\section*{Bulk capacitor against regulator inductance: what moves the antiresonance}

A load on a board sees two branches in parallel. The regulator branch is an output resistance $R_1$ in series with an output inductance $L$. The bulk-capacitor branch is a series resistance $R_2$ and a capacitance $C$. The model is linear, all four values are positive and independent of frequency, and the regulator's ideal source is a short circuit for small signals. Phasors vary as $e^{+j\omega t}$, so $s=j\omega$.

\subsection*{Question}

The model board has assumed values $L=$ 40 nH and $C=$ 400 $\mu$F. Both resistances start at $R_\mathrm{f}=\sqrt{L/C}=$ 10 m$\Omega$. Four changes are made, each from this starting point:
\begin{enumerate}
\item[(a)] $C$ is halved, with $R_2$ kept.
\item[(b)] $R_2$ is cut to one quarter.
\item[(c)] $R_1$ and $R_2$ are both cut to one quarter.
\item[(d)] A second identical capacitor, with its own series resistance, is placed in parallel with the first.
\end{enumerate}
Does $|Z|$ at $\omega_0=1/\sqrt{LC}$ rise or fall, and by how much? Each case uses its own new $\omega_0$.

\subsection*{The result to reason from}

Write $Z_0=\sqrt{L/C}$. At $\omega_0$ the reactances are $+jZ_0$ and $-jZ_0$. They cancel in the sum of the branch impedances but not in the product:
\begin{equation}
Z(\omega_0)=\frac{(R_1+jZ_0)(R_2-jZ_0)}{R_1+R_2}
=\frac{R_1R_2+Z_0^2+jZ_0(R_2-R_1)}{R_1+R_2}.
\label{eq:res}
\end{equation}
The first form gives the magnitude:
\begin{equation}
|Z(\omega_0)|=\frac{\sqrt{(R_1^2+Z_0^2)(R_2^2+Z_0^2)}}{R_1+R_2}.
\label{eq:mag}
\end{equation}

For equal resistances $R_1=R_2=R$, let $X=\omega L-1/(\omega C)$. At any frequency,
\begin{equation}
Z=\frac{R^2+Z_0^2+jRX}{2R+jX},\qquad
|Z|^2-R^2=\frac{(Z_0^2-R^2)(Z_0^2+3R^2)}{4R^2+X^2}.
\label{eq:equal}
\end{equation}
If $R=Z_0$, the numerator of $Z$ is $R(2R+jX)$, so $Z=R$ at every frequency. This condition is also necessary. Since $Z\to R_1$ as $\omega\to0$ and $Z\to R_2$ as $\omega\to\infty$, a flat impedance needs $R_1=R_2$, and the second part of Eq.~(\ref{eq:equal}) then needs $R=Z_0$. The starting board is therefore flat at $R_\mathrm{f}$.

Equation~(\ref{eq:equal}) also shows that, for equal resistances, $|Z|$ has a peak at $\omega_0$ (where $X=0$) if $Z_0>R$, and a dip there if $Z_0<R$.

\subsection*{Prediction by reasoning}

\textbf{(a) Up.} Halving $C$ doubles $Z_0^2$. The resistances stay equal, so $Z(\omega_0)$ stays real. Its numerator grows from $2R_\mathrm{f}^2$ to $3R_\mathrm{f}^2$ over an unchanged denominator. The flat line acquires a peak.

\textbf{(b) Up, although a resistance went down.} With $R_1=Z_0$, the real part of the numerator is $Z_0(R_2+Z_0)=Z_0(R_1+R_2)$. The real part of $Z(\omega_0)$ therefore stays at $Z_0$ whatever $R_2$ is. Any mismatch adds an imaginary part, so raising $R_2$ would increase $|Z(\omega_0)|$ too. Because $|R_2-R_1|<R_1+R_2$, the increase stays below a factor $\sqrt2$.

\textbf{(c) Up, by more than in (b).} The imaginary part vanishes. The denominator falls by a factor 4, while the numerator, which keeps its term $Z_0^2$, falls by less than a factor 2. The impedance rises by a factor between 2 and 4.

\textbf{(d) Down.} The second capacitor doubles $C$ and halves $R_2$. Both $R_2$ and $Z_0^2$ are thus halved, so $R_1R_2=Z_0^2$ still holds. The two brackets in Eq.~(\ref{eq:mag}) become $R_1(R_1+R_2)$ and $R_2(R_1+R_2)$, hence $|Z(\omega_0)|=\sqrt{R_1R_2}=Z_0$, and the new $Z_0$ is lower.

\subsection*{Prediction by calculation}

Inserting the changed values into Eq.~(\ref{eq:mag}) gives
\begin{equation}
\frac{|Z(\omega_0)|}{R_\mathrm{f}}=
\underbrace{\frac32}_{\text{(a)}},\quad
\underbrace{\frac{\sqrt{34}}5}_{\text{(b)}},\quad
\underbrace{\frac{17}8}_{\text{(c)}},\quad
\underbrace{\frac1{\sqrt2}}_{\text{(d)}}.
\end{equation}

\begin{center}
\begin{tabular}{lccc}
Case & $\omega_0/2\pi$ (kHz) & $|Z(\omega_0)|$ (m$\Omega$) & Change (\%)\\
\hline
Start & 39.8 & 10 & 0\\
(a) & 56.3 & 15 & $+$50.0\\
(b) & 39.8 & 11.7 & $+$16.6\\
(c) & 39.8 & 21.2 & $+$112.5\\
(d) & 28.1 & 7.07 & $-$29.3\\
\end{tabular}
\end{center}

All four signs agree with the reasoning, and (b) and (c) lie within their predicted bounds.

The plot below shows $|Z|$ against frequency for the starting board and the four changes, with $L$ fixed at 40 nH. Case (c) has the highest peak, yet it lies below the flat starting line at both ends of the frequency range. Case (d) has no peak and falls steadily from $R_\mathrm{f}$ towards its lower $R_2$.

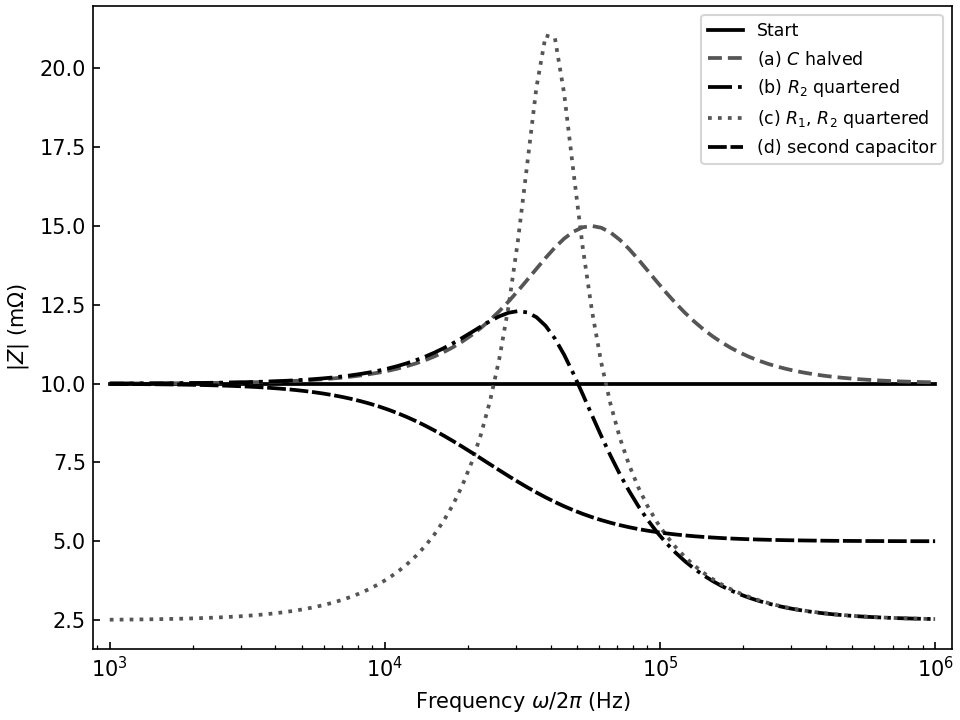

\subsection*{Repairing case (a)}

With $C$ halved, flatness returns if both resistances are raised to the new $Z_0=\sqrt2\,R_\mathrm{f}=$ 14.1 m$\Omega$. Adding resistance thus lowers the impedance at $\omega_0$ from 15 m$\Omega$ to this value. The price is paid at the two ends of the frequency range, where the impedance rises from $R_\mathrm{f}$ to $\sqrt2\,R_\mathrm{f}$.